# Why one electron adds almost no bonding

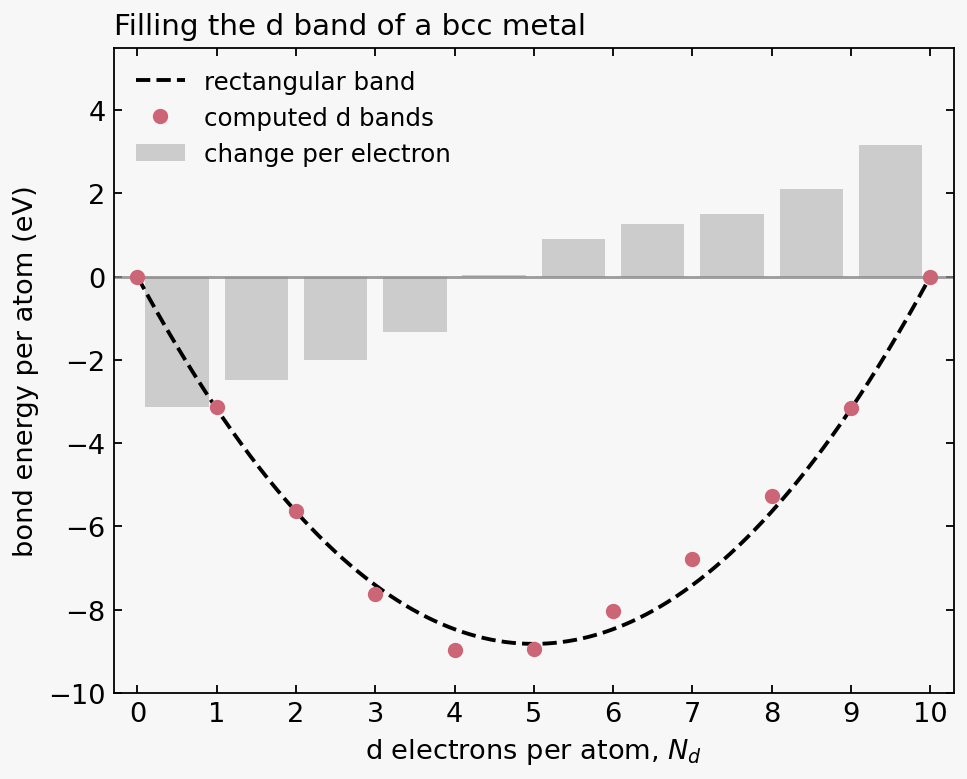

The points come from a tight-binding model of a bcc metal: one fixed set of d bands is filled electron by electron. The bond energy is the sum of the filled levels, measured from the d level of the free atom. Repulsion between atoms is left out, so this is not the full cohesive energy.

Each grey bar shows the change in bond energy when one more electron per atom is added. One bar has almost no height. Why?

**A.** The band has a gap there, so the electron finds no level to enter.

**B.** Bonding and antibonding levels are now equally filled, so no net bond remains.

**C.** The levels that this electron fills have an average energy close to the free-atom d level.

**D.** The band is near half filling, where symmetry between its lower and upper halves makes the step zero.

**Answer: C.** A bar's height is the average energy of the levels filled in that step. Here the highest filled level rises from −0.64 to +0.69 eV, so the step takes in levels on both sides of zero. Their contributions nearly cancel. Earlier electrons deepen the bond energy; later ones raise it.

**Why the others fail**

- **A:** Five d orbitals per atom hold ten electrons, and each added electron takes a level. A gap would make the energy jump from one bar to the next, not remove a bar.
- **B:** This confuses the change with the total. Look at the salmon point at the right-hand end of the missing bar: it lies far below zero. Once filling has begun, the total returns to zero only when all ten places are filled.
- **D:** The dashed curve belongs to a symmetric band, yet it still falls by 0.3 to 0.4 eV across this same step. Symmetry makes the steps just before and just after half filling equal and opposite, not zero. The grey bars break that rule, so the computed band is not symmetric.

Time and hardware: a run of the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
